# Why does the error of an XPS atomic fraction carry a factor x(1−x)?

I measure one Ga line and one As line on GaAs after a wet etch and compute the Ga fraction as

$$x=\frac{I_A/S_A}{I_A/S_A+I_B/S_B},$$

with A = Ga, B = As, net peak areas $I$ and relative sensitivity factors $S$. When I propagate the errors as for a quotient of two independent quantities, I get a larger uncertainty than the formula I was given, which has a prefactor $x(1-x)$. Which one is right? Do errors of the sensitivity factors enter in the same way? And how do I decide whether the etch changed the composition?

---

## Answer

The formula with $x(1-x)$ is right to first order in the errors. The numerator also appears in the denominator, so the two are not independent. The problems below build the result and then apply it to your case.

**Conventions.** Each $\sigma$ is one standard deviation. The sampled layer is homogeneous, and $I_j=K S_j n_j$ with the same $K$ for both elements, where $n_j$ is the atomic density. Then $x=n_A/(n_A+n_B)$ is the fraction among A and B atoms; other elements are not counted in it.

### Problem 1: the error of one net peak area

A peak window collects $G$ counts. A separate background window collects $H$ counts. The background is flat, the dwell time per channel is the same, and $k$ is the number of peak channels divided by the number of background channels. Find the net area and its standard deviation for independent Poisson counts.

**Solution.** The background under the peak is estimated by $kH$, so

$$I=G-kH.$$

A Poisson count has a variance equal to its mean. For independent counts the variances add, each multiplied by the square of its coefficient. With the observed counts as estimates of the means,

$$\sigma_I^2=G+k^2H.$$

Subtracting the background lowers the net area but adds to its variance. If the windows of A and B share no channels, $I_A$ and $I_B$ have independent errors.

### Problem 2: one variable instead of four

Show that $x$ depends on the data through a single logarithm, and find the response of $x$ to small relative errors.

**Solution.** Divide the numerator and denominator of $x$ by $I_A/S_A$ and define

$$L=\ln\frac{I_A/S_A}{I_B/S_B},\qquad x=\frac{1}{1+e^{-L}}.$$

Since $1-x=e^{-L}/(1+e^{-L})$, the derivative is

$$\frac{dx}{dL}=\frac{e^{-L}}{(1+e^{-L})^2}=x(1-x).$$

The logarithm turns products into sums, so

$$dx=x(1-x)\left(\frac{dI_A}{I_A}-\frac{dI_B}{I_B}-\frac{dS_A}{S_A}+\frac{dS_B}{S_B}\right).$$

All four relative errors have the same weight, up to sign. A relative error common to both intensities cancels.

### Problem 3: counting errors, and the quotient trap

Find $\sigma_x$ for independent intensity errors and fixed sensitivity factors. Then compare it with the quotient rule at $x=1/2$ when both intensities have the same relative error $\varepsilon$.

**Solution.** Square the intensity part of $dx$ and average. The cross term vanishes by independence, which leaves

$$\boxed{\sigma_x=x(1-x)\,c,\qquad c^2=\left(\frac{\sigma_A}{I_A}\right)^2+\left(\frac{\sigma_B}{I_B}\right)^2}$$

For the comparison, write $u=I_A/S_A$, $v=I_B/S_B$ and $T=u+v$. The quotient rule for independent $u$ and $T$ would give

$$\left(\frac{\sigma_x}{x}\right)^2_{\text{quotient}}=\frac{\sigma_u^2}{u^2}+\frac{\sigma_u^2+\sigma_v^2}{T^2}.$$

At $u=v$ this is $\varepsilon^2+\varepsilon^2/2=3\varepsilon^2/2$. But $u$ and $T$ have the covariance $\sigma_u^2$, which contributes the missing term

$$-\frac{2\sigma_u^2}{uT}=-\varepsilon^2.$$

The correct sum is $\varepsilon^2/2$. Your quotient calculation therefore overestimates $\sigma_x$ by a factor $\sqrt3$ at this composition.

### Problem 4: errors of the sensitivity factors

Let $\epsilon_A$ and $\epsilon_B$ be the relative standard deviations of $S_A$ and $S_B$, with correlation coefficient $\rho$, independent of the counting errors. Find the total error. What remains when $M$ spectra with equal expected counts are summed?

**Solution.** The sensitivity factors enter $dx$ with opposite signs, so their contribution to the variance of $L$ is

$$s^2=\epsilon_A^2+\epsilon_B^2-2\rho\,\epsilon_A\epsilon_B,$$

and

$$\sigma_{x,\text{tot}}=x(1-x)\sqrt{c^2+s^2}.$$

For $\rho=0$ the sensitivity-factor errors add in quadrature exactly as the intensity errors do. If the factors share a relative error, that part cancels.

Summing $M$ spectra multiplies each expected net area by $M$ and its variance also by $M$. Hence $c^2$ becomes $c^2/M$, while $s^2$ stays, because every spectrum uses the same factors. The error tends to $x(1-x)s$, not to zero.

### Problem 5: the change between two spectra

Spectra 1 and 2 have independent counts and are evaluated with the same sensitivity factors, whose errors are common to both. Find the error of $D=x_2-x_1$.

**Solution.** Let $w_i=x_i(1-x_i)$. An error $\delta$ of $\ln(S_B/S_A)$ shifts both values of $L$ by $\delta$, so it shifts $D$ by $(w_2-w_1)\delta$. Factorising,

$$w_2-w_1=(x_2-x_1)(1-x_1-x_2).$$

The counting errors of the two spectra add in quadrature:

$$\sigma_D^2=w_1^2c_1^2+w_2^2c_2^2+D^2(1-x_1-x_2)^2s^2.$$

Near stoichiometry $x_1+x_2$ is close to 1, and the last term is suppressed twice: by the small $D$ and by the small bracket.

### Problem 6: near-stoichiometric GaAs after wet etching

Take a model GaAs surface with the following made-up readings, and $k=$ 0.5 in all windows.

| Spectrum | Ga: $G$ | Ga: $H$ | As: $G$ | As: $H$ |
|---|---|---|---|---|
| 1, before etching | 49600 | 16000 | 67900 | 17000 |
| 2, after etching | 48200 | 16400 | 70600 | 17200 |

The assumed sensitivity factors are $S_{\rm Ga}=$ 1.0 and $S_{\rm As}=$ 1.5, with assumed independent relative standard deviations of 0.05 and 0.05. Is the etched surface As-rich? Did etching change the Ga fraction?

**Solution.** After etching, Problem 1 gives net areas of 40000 for Ga and 62000 for As, with relative errors 0.00572 and 0.00441. Therefore $c_2=$ 0.00722, and the sensitivity factors give $s=$ 0.0707. The results for both spectra are:

| Spectrum | $x$ | $\sigma_x$, counting | $\sigma_x$, total |
|---|---|---|---|
| 1, before etching | 0.5123 | 0.0018 | 0.0178 |
| 2, after etching | 0.4918 | 0.0018 | 0.0178 |

*Is the etched surface As-rich?* The deviation from stoichiometry is $x_2-1/2=$ -0.0082. That is more than three counting standard deviations, but less than one total standard deviation. With these sensitivity factors, the spectrum does not establish an As-rich surface. Longer counting does not help, since the floor $x_2(1-x_2)s=$ 0.0177 by itself exceeds the deviation.

The linear formula can be checked here. If $L$ is normally distributed about its measured value with standard deviation $\sqrt{c_2^2+s^2}$, the root-mean-square deviation of $1/(1+e^{-L})$ from $x_2$ is 0.01774. The linear result is 0.01776, and the two agree within 1 %.

*Did etching change the Ga fraction?* The change is $D=$ -0.0205. Counting contributes 0.0025 to its standard deviation, and the sensitivity factors contribute 6.0 × 10⁻⁶, less than a hundredth of the counting part. Thus $\sigma_D=$ 0.0025, and $|D|/\sigma_D=$ 8.1.

So in this model the decrease of the Ga fraction is resolved, although neither spectrum alone fixes the side of stoichiometry on which the surface lies. For the absolute composition, use the total error of Problem 4; for the effect of the etch, use the difference formula of Problem 5.

The total error of $x_2$ rises with the error of the sensitivity factors, while $\sigma_D$ stays practically flat. Both are plotted against a common relative standard deviation $\epsilon=\epsilon_A=\epsilon_B$ of the two independent factors, with the peak areas and sensitivity factors of Problem 6 held fixed; the horizontal lines mark the deviation from stoichiometry and the change to be resolved. The rising curve crosses $|x_2-1/2|$ at $\epsilon=$ 0.023, below the assumed 0.05, whereas $\sigma_D$ remains well below $|D|$ over the whole range.

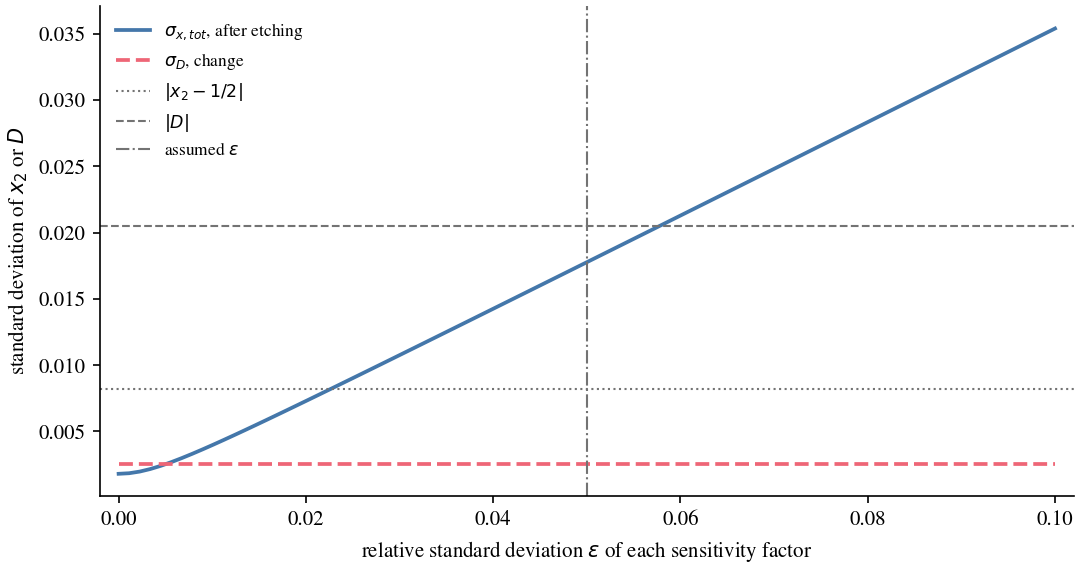

